Dear colleague,

An aluminium recoil just below the surface of your pad leaves it if its motion along the surface normal carries it over the surface barrier. For recoils of one energy $E$ with isotropic velocities and a planar barrier of height $U$, the escaping fraction of the outward flux is

$$P(E)=\begin{cases}1-U/E, & E>U,\\[2pt] 0, & E\le U.\end{cases}$$

Below I first give an attempt that goes wrong by comparing the total energy with $U$. Then come the symptom, the faulty line, the mended derivation and the size of the error for recoils of 8 eV.

## Premises and conventions

The $z$ axis points out of the pad along the surface normal. The potential energy $V$ of an atom depends on $z$ alone. It is zero for $z<0$, rises monotonically to $U>0$ across a layer of width $w$, and equals $U$ for $z\ge w$. Atoms cross this layer classically and without collisions.

The energy $E=\tfrac12 mv^2$ is the kinetic energy inside the pad, before the barrier. The angle $\theta$ is also taken inside, from the outward normal, so outward motion means $0\le\theta<\pi/2$. A prime marks quantities in the vacuum: $E'$ is the kinetic energy there and $\theta'$ the angle to the normal.

Let $n$ be the number density of recoils of energy $E$, counted over all directions. Isotropy puts $n/(4\pi)$ of them into each unit of solid angle. An atom at angle $\theta$ approaches the surface with speed $v\cos\theta$, so the outward flux is

$$J_{\rm out}=\int_0^{\pi/2}\frac{n}{4\pi}\,v\cos\theta\;2\pi\sin\theta\,d\theta=\frac{nv}{4}.$$

The escape probability $P$ is the escaping flux divided by $J_{\rm out}$. Each arrival at the barrier counts once, so an atom that is turned back and later returns counts as a new arrival.

For the pad I use a model with an assumed barrier of $U=$ 3 eV. The numbers below are results of this model.

## The wrong attempt

**This attempt is wrong, and so is its answer.**

**Line 1.** An atom that passes from the pad into the vacuum gains potential energy $U$, so energy conservation gives $E'=E-U$.

**Line 2.** A kinetic energy must be positive for the atom to move away, so an outward-moving atom escapes whenever $E>U$.

**Line 3.** For $E>U$ the escaping flux is therefore the integral over the whole outward hemisphere,

$$J_{\rm esc}^{\rm wrong}=\int_0^{\pi/2}\frac{n}{4\pi}\,v\cos\theta\;2\pi\sin\theta\,d\theta=\frac{nv}{4}.$$

**Line 4.** Division by $J_{\rm out}$ gives

$$P_{\rm wrong}(E)=\begin{cases}1, & E>U,\\ 0, & E\le U.\end{cases}$$

Since 8 eV exceeds 3 eV, the attempt concludes that every outward-moving recoil leaves the pad.

## The symptom

Follow one recoil that the attempt counts as escaped, at $\theta=$ 75° to the normal. Because $V$ depends on $z$ alone, no force acts along the surface, and the velocity component parallel to the surface is conserved. The kinetic energy in that component is

$$E_\parallel=E\sin^2\theta,$$

which is 7.46 eV, both before and after the barrier.

By Line 1 the total kinetic energy outside is 5 eV. The normal motion would then have to carry the difference,

$$E'_\perp=E'-E_\parallel=E\cos^2\theta-U,$$

which is −2.46 eV. A kinetic energy cannot be negative, so this atom is not in the vacuum. The attempt has counted an atom that cannot be there.

A second sign is that the integral in Line 3 would cancel against $J_{\rm out}$ for any angular distribution. The attempt would let a stream of recoils travelling almost parallel to the surface escape in full, however small its normal velocity.

## The faulty line

Line 2 is at fault. Line 1 is correct for an atom that has escaped, and it makes $E>U$ a necessary condition. Line 2 treats this condition as sufficient.

The barrier acts on the normal motion, and the energy $E\sin^2\theta$ stays in the parallel motion. What is available for the climb is $E\cos^2\theta$. The condition $E\cos^2\theta>U$ implies $E>U$, because $\cos^2\theta\le1$. The converse fails for every angle with $\cos^2\theta\le U/E$.

The table applies both criteria to the 8 eV recoils.

| $\theta$ (degrees) | $E\sin^2\theta$ (eV) | $E\cos^2\theta$ (eV) | $E\cos^2\theta-U$ (eV) | Line 2 says | Normal motion says |
|---|---|---|---|---|---|
| 30 | 2 | 6 | 3 | escapes | escapes |
| 45 | 4 | 4 | 1 | escapes | escapes |
| 60 | 6 | 2 | −1 | escapes | turned back |
| 75 | 7.46 | 0.536 | −2.46 | escapes | turned back |

## The mended derivation

**The escape condition.** The normal motion obeys

$$m\frac{dv_z}{dt}=-\frac{dV}{dz}.$$

Multiplication by $v_z=dz/dt$ and integration over time give

$$\tfrac12 m v_z^2+V(z)=E\cos^2\theta,$$

where the constant on the right is the value inside the pad. The atom keeps moving outward as long as $V(z)<E\cos^2\theta$. Since $V$ rises monotonically to $U$, the atom reaches the vacuum with a positive normal velocity if and only if

$$E\cos^2\theta>U.$$

A linear barrier $V=Uz/w$ makes the turning point explicit. The atom then decelerates at the constant rate $U/(mw)$ and stops at

$$z_{\rm stop}=w\,\frac{E\cos^2\theta}{U},$$

provided that this lies within the layer. If the expression exceeds $w$, the atom passes through the layer before it stops, which is the condition just found.

**The escape cone.** For $E>U$ the condition selects the directions $\theta<\theta_c$ with

$$\cos\theta_c=\sqrt{U/E}.$$

In the model pad $\theta_c=$ 52.2°. For $E\le U$ no angle satisfies the condition, and $P=0$.

**The flux integral.** The upper limit of the integral in Line 3 becomes $\theta_c$:

$$J_{\rm esc}=\frac{nv}{2}\int_0^{\theta_c}\cos\theta\sin\theta\,d\theta=\frac{nv}{4}\sin^2\theta_c.$$

Division by $J_{\rm out}=nv/4$ gives

$$P(E)=\sin^2\theta_c=1-\cos^2\theta_c=1-\frac{U}{E},\qquad E>U.$$

For your recoils this is $P=$ 0.625.

The escape probability climbs gradually from zero at $E=U$ and stays below 1, whereas the wrong attempt jumps to 1 as soon as $E$ exceeds $U$. The gap between the two curves is widest just above the barrier and narrows as $E$ grows. Both are plotted against the recoil energy for the assumed barrier of 3 eV, and the vertical line marks your recoils of 8 eV.

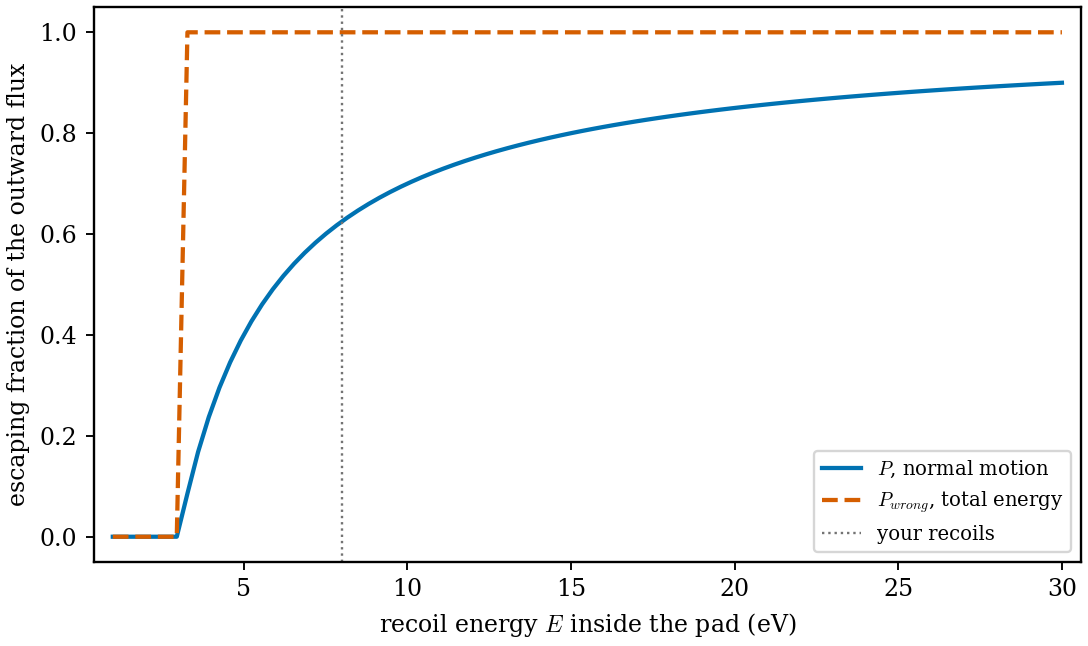

**What the fraction refers to.** The factor $\cos\theta$ in the integral appears because $P$ is a fraction of flux. If you instead take a snapshot of the outward-moving atoms in a small volume and ask which share of them points into the escape cone, the weight is the solid angle alone:

$$\int_0^{\theta_c}\sin\theta\,d\theta=1-\sqrt{U/E}.$$

This share is 0.388 in the model. It is smaller than $P$, because atoms close to the normal arrive at the surface at a higher rate than their share in the volume. For the number of atoms lost per unit time and area, the flux fraction $P$ is the one to multiply by $J_{\rm out}$.

## A check by phase space

The same answer follows without the escape cone. Let $f$ be the number of atoms per unit volume and per unit volume of velocity space, in a steady state. Isotropy means that inside the pad $f$ depends on the speed alone. From $E=\tfrac12mv^2$ follows $v^2\,dv=v\,dE/m$, so the outward flux in an energy interval $dE$ is

$$dJ_{\rm out}=f\,dE\int_0^{\pi/2}\frac{v^2}{m}\cos\theta\;2\pi\sin\theta\,d\theta=\frac{2\pi E}{m^2}\,f\,dE.$$

Liouville's theorem holds for collisionless motion in a static potential and keeps $f$ constant along each trajectory. Every outward direction in the vacuum is supplied from inside: traced back, an atom with normal energy $E'\cos^2\theta'$ enters the pad with normal energy $E'\cos^2\theta'+U$. The flux in the vacuum therefore has the same form, with the same $f$, with $E'=E-U$ in place of $E$, and with $dE'=dE$:

$$dJ_{\rm esc}=\frac{2\pi(E-U)}{m^2}\,f\,dE.$$

The ratio of the two fluxes is $(E-U)/E=1-U/E$, as before. The wrong answer would need a flux in the vacuum larger by the factor $E/(E-U)$ than this value of $f$ can supply.

## Where the escaping atoms go

Conservation of the parallel energy reads $E'\sin^2\theta'=E\sin^2\theta$, so

$$\sin^2\theta'=\frac{E}{E-U}\,\sin^2\theta.$$

The barrier bends each oblique path away from the normal. A recoil that starts at 45° inside leaves at 63.4°. At $\theta=\theta_c$ the right-hand side equals 1, so the edge of the escape cone maps onto the surface plane.

The angular distribution outside follows from the same relation. Inside, the normalised outward flux in $d\theta$ is $2\sin\theta\cos\theta\,d\theta=d(\sin^2\theta)$. Hence

$$d(\sin^2\theta)=\left(1-\frac{U}{E}\right)d(\sin^2\theta')=P(E)\;2\sin\theta'\cos\theta'\,d\theta'.$$

The escaping flux per unit solid angle is thus proportional to $\cos\theta'$, as it was proportional to $\cos\theta$ inside. The shape of the angular distribution is unchanged, and its total is reduced by the factor $P$. The normalised shape on a collector therefore cannot tell you how many atoms were turned back.

## The size of the error for your pad

The wrong attempt gives 1 where the mended derivation gives 0.625. It counts as escaped the fraction $U/E$ of the outward flux that is turned back, here 37.5 percent. Relative to the atoms that do escape, the overcount is

$$\frac{P_{\rm wrong}}{P}=\frac{E}{E-U},$$

which is 1.60, an excess of 60 percent.

In terms of dose, suppose that 10¹⁴ recoils per cm² arrive at the barrier from inside, all of 8 eV and isotropic. The pad then loses 6.25 × 10¹³ atoms per cm², and 3.75 × 10¹³ per cm² are turned back. The wrong attempt books all arrivals as losses.

The error changes direction when you work backwards from a collected amount. Suppose that the collector shows a loss of 5 × 10¹³ atoms per cm² from such recoils. The internal outward fluence is the loss divided by $P$, or 8.00 × 10¹³ per cm². The wrong attempt sets the fluence equal to the loss and so comes out low by the fraction $U/E$.

Because the barrier height is assumed, here is the result for two other assumed heights as well, at the same recoil energy.

| assumed $U$ (eV) | $\theta_c$ (degrees) | $P$ | $P_{\rm wrong}/P$ |
|---|---|---|---|
| 2 | 60 | 0.750 | 1.33 |
| 3 | 52.2 | 0.625 | 1.60 |
| 4 | 45 | 0.500 | 2 |

At fixed $E$ and for $U<E$ the probability is linear in $U$ with slope $-1/E$. Up to $U=E$, each additional 1 eV of barrier lowers $P$ by 0.125 for these recoils.

At fixed $U$ the overcount $E/(E-U)$ tends to 1 as $E$ grows and increases without bound as $E$ approaches $U$ from above. In that lower limit the escape cone closes around the normal, while the wrong attempt keeps the whole hemisphere open.

## If the recoils have a spectrum

For recoils of many energies, $P(E)$ multiplies the internal flux at each energy. As a model, assume that the outward flux per unit energy is $A/E^2$ for all $E>U$, with a constant $A$ and isotropic velocities at each energy. With $E=E'+U$ the escaping flux per unit energy is

$$\frac{dJ_{\rm esc}}{dE'}=\frac{A}{E^2}\left(1-\frac{U}{E}\right)=\frac{A\,E'}{(E'+U)^3}.$$

Its derivative is proportional to $U-2E'$, so the spectrum peaks at $E'=U/2$, which is 1.50 eV in the model pad. The wrong criterion gives $A/(E'+U)^2$, which falls steadily from $E'=0$ and has no peak at positive energy.

The totals are

$$\int_0^\infty\frac{A\,E'}{(E'+U)^3}\,dE'=\frac{A}{2U},\qquad \int_0^\infty\frac{A}{(E'+U)^2}\,dE'=\frac{A}{U}.$$

For this spectrum the slip doubles the calculated loss, whatever the height of the barrier. For your recoils of a single energy it multiplies the loss by 1.60. In both cases the repair is the same: compare $E\cos^2\theta$ with $U$ before integrating over the angles.